## Does doubling the pressure multiply my InP growth rate by √2?

I'm working through growth of InP on a rotating disc. The mole fraction of the indium precursor is 0.0002, the pressure is 8000 Pa, and the disc and inlet temperatures are fixed. These rates were made up for the exercise and rounded as readings would be:

| Speed (rpm) | Growth rate (nm/s) |
|---:|---:|
| 300 | 0.515 |
| 600 | 0.698 |
| 900 | 0.847 |
| 1200 | 0.951 |

Each reading has an independent random standard error of 1 %. In addition, the thickness gauge has a common scale error of 2 %, and the mole fraction is known to 3 %. Pressure and speed count as exact.

Transport-limited growth should follow $x\sqrt{P\omega}$, yet four times the speed gives me 1.85 times the rate, not 2. What can I infer from these data, and what should I expect at twice the pressure?

---

## Answer

The shortfall can be explained by a surface reaction in series with transport. The speed series determines both resistances, and they respond differently to pressure.

### Where $\sqrt{P\omega}$ comes from

Take steady laminar flow over an infinite disc, with gas at rest far away apart from the axial flow that the disc draws in. The gas is ideal, at low Mach number, with a fixed carrier composition and a dilute precursor. Leave out buoyancy, thermal diffusion and gas-phase reactions.

At a given temperature, the density is $\rho=P\hat\rho(T)$. The viscosity $\mu$, thermal conductivity and heat capacity don't depend on $P$. Neither does $CD$, because the molar concentration $C$ varies as $P$ and the diffusivity $D$ as $1/P$.

Let $z$ be the height above the disc, and write

$$\eta=z\sqrt{P\omega},\quad u_r=r\omega F(\eta),\quad u_\theta=r\omega H(\eta),\quad \rho u_z=\sqrt{P\omega}\,m(\eta).$$

Continuity and radial momentum become

$$2\hat\rho F+m'=0,\qquad \hat\rho(F^2-H^2)+mF'=(\mu F')'.$$

Neither $P$ nor $\omega$ remains. The same substitution removes them from the azimuthal momentum and energy equations, and from the boundary conditions.

For the precursor mole fraction $X$ in a carrier of molar mass $M$,

$$\frac{m}{M}X'=(CD\,X')'.$$

Integrating twice, from $x_s$ at the disc to $x$ far away, gives the molar flux to the disc:

$$N=g\sqrt{P\omega}\,(x-x_s),\qquad \frac1g=\int_0^\infty\frac{1}{CD}\exp\!\left(\int_0^\eta\frac{m}{MCD}\,d\eta'\right)d\eta .$$

At fixed temperatures $g$ is a constant. If the surface consumes everything that arrives, $x_s=0$ and the rate varies as $x\sqrt{P\omega}$.

### Add the surface

Suppose the surface reaction is first order, with a rate constant $k$ that depends on temperature alone. At disc temperature $T_s$ its flux is $N=kPx_s/(RT_s)$. Eliminate $x_s$, and let each consumed precursor molecule add one formula unit of InP, with molar volume $V$. The growth rate $G=VN$ then obeys

$$\boxed{\frac1G=\frac1x\left[\frac{1}{K\sqrt{P\omega}}+\frac{1}{\kappa P}\right]},\qquad K=Vg,\quad \kappa=\frac{Vk}{RT_s}.$$

The ratio of surface resistance to transport resistance is $(K/\kappa)\sqrt{\omega/P}$. Your square-root law is the limit in which this ratio tends to zero. Faster rotation moves you away from that limit, and higher pressure moves you towards it.

### Fit the speed series

At your fixed $P$ and $x$, let $s_i=\sqrt{\omega_1/\omega_i}$, where $\omega_1$ belongs to 300 rpm. The model is a straight line,

$$\frac1G=a+bs,\qquad a=\frac{1}{\kappa xP},\qquad b=\frac{1}{Kx\sqrt{P\omega_1}}.$$

If a reading is $G_i=G_i^{\rm true}(1+e_i)$, then $G_i(a+bs_i)-1=e_i$ at the true parameters. With equal relative errors, one therefore minimises $\sum_i[G_i(a+bs_i)-1]^2$. Define

$$S_j=\sum_iG_i^2s_i^{\,j},\qquad T_j=\sum_iG_is_i^{\,j},\qquad \Delta=S_0S_2-S_1^2.$$

The normal equations give

$$a=\frac{S_2T_0-S_1T_1}{\Delta},\qquad b=\frac{S_0T_1-S_1T_0}{\Delta}.$$

To first order in the $e_i$, with $\varepsilon$ the random relative error, the errors carry through as

$$\sigma_a^2=\frac{\varepsilon^2S_2}{\Delta},\qquad \sigma_b^2=\frac{\varepsilon^2S_0}{\Delta},\qquad \operatorname{cov}(a,b)=-\frac{\varepsilon^2S_1}{\Delta}.$$

Your numbers give

- $a=$ 0.153 ± 0.027 s/nm
- $b=$ 1.79 ± 0.042 s/nm

The residual sum divided by $\varepsilon^2$ is 1.17, against an expectation of 2 for four readings and two parameters. Forcing $a=0$, which is the pure transport law, raises it by $a^2/\sigma_a^2=$ 31.9. Within this model, the data call for a surface term.

Do the readings follow the pure square-root law in speed? The plot shows the growth rate multiplied by $s=\sqrt{\omega_1/\omega}$, at 8000 Pa and a mole fraction of 0.0002, so that pure transport gives a horizontal line. The readings fall with speed instead, as does the fit with a surface resistance.

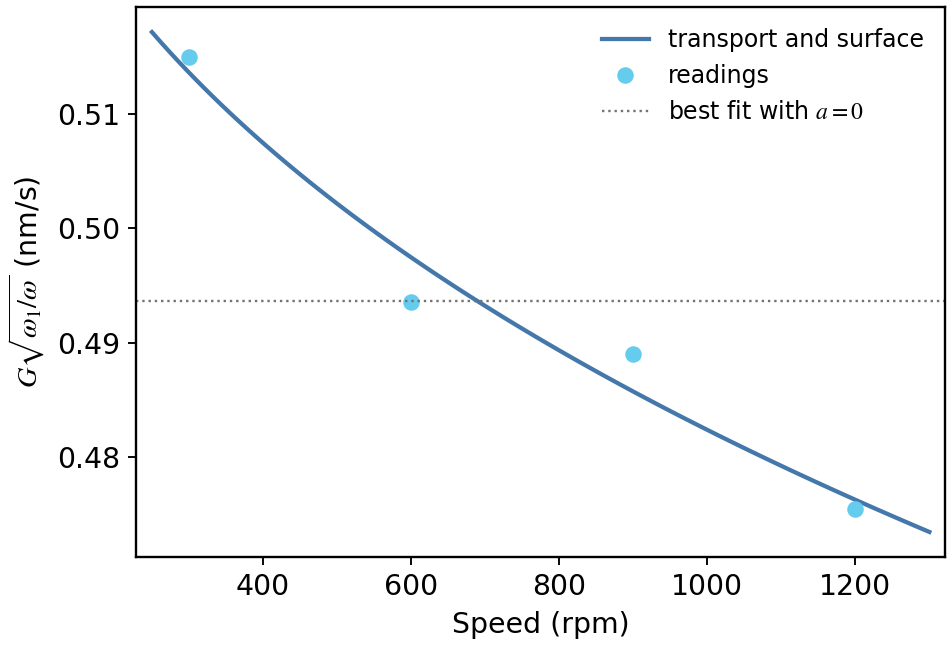

### Convert to the model's parameters

The gauge error multiplies all rates by one factor, so it changes $a$ and $b$ by the same relative amount. The mole fraction enters when you convert them to $K$ and $\kappa$. With independent error sources $\varepsilon_g$ (gauge) and $\varepsilon_x$ (mole fraction),

$$\left(\frac{\sigma_K}{K}\right)^2=\left(\frac{\sigma_b}{b}\right)^2+\varepsilon_g^2+\varepsilon_x^2,\qquad
\left(\frac{\sigma_\kappa}{\kappa}\right)^2=\left(\frac{\sigma_a}{a}\right)^2+\varepsilon_g^2+\varepsilon_x^2 .$$

Hence

- $K=$ 5.56 nm/(Pa s)$^{1/2}$, with a relative error of 4.3 %
- $\kappa=$ 4.10 nm/(s Pa), with a relative error of 18 %

The surface parameter is the less certain one, because $a$ is so much smaller than $b$ that its relative error is larger, although its absolute error is smaller.

The resistance ratio at 300 rpm is $q=a/b=$ 0.0850. The gauge and mole-fraction errors cancel in it, leaving

$$\left(\frac{\sigma_q}{q}\right)^2=\left(\frac{\sigma_a}{a}\right)^2+\left(\frac{\sigma_b}{b}\right)^2-\frac{2\operatorname{cov}(a,b)}{ab},$$

which is a relative error of 20 %. The negative covariance makes the last term add to the error.

### What the exponents tell you

Let $f=bs/(a+bs)$ be transport's share of the total resistance. Differentiating the boxed formula gives

$$\frac{\partial\ln G}{\partial\ln\omega}=\frac f2,\qquad \frac{\partial\ln G}{\partial\ln P}=1-\frac f2 .$$

The two exponents add up to 1, and both equal 1/2 at $f=1$.

| Speed (rpm) | Transport share $f$ | Speed exponent | Pressure exponent |
|---:|---:|---:|---:|
| 300 | 0.922 | 0.461 | 0.539 |
| 1200 | 0.855 | 0.427 | 0.573 |

### Now double the pressure

Keep $x$, the temperatures and 1200 rpm fixed. The surface resistance halves, while the transport resistance falls by $\sqrt2$:

$$\frac1{G'}=\frac a2+\frac{bs_4}{\sqrt2},\qquad
\sigma_{G'}=G'^2\sqrt{\frac{\sigma_a^2}{4}+\frac{s_4^2\sigma_b^2}{2}+\frac{s_4\operatorname{cov}(a,b)}{\sqrt2}} .$$

This predicts **1.41 ± 0.0073 nm/s** on the same gauge. The common gauge and mole-fraction errors drop out if they stay the same between runs. Multiplying the fitted rate at 1200 rpm by $\sqrt2$ would give 1.35 nm/s, which is too low for this model.

So $\sqrt2$ is the transport-limited answer. With a first-order surface resistance in series, doubling the pressure multiplies the rate by a factor between $\sqrt2$ and 2, while quadrupling the speed multiplies it by less than 2.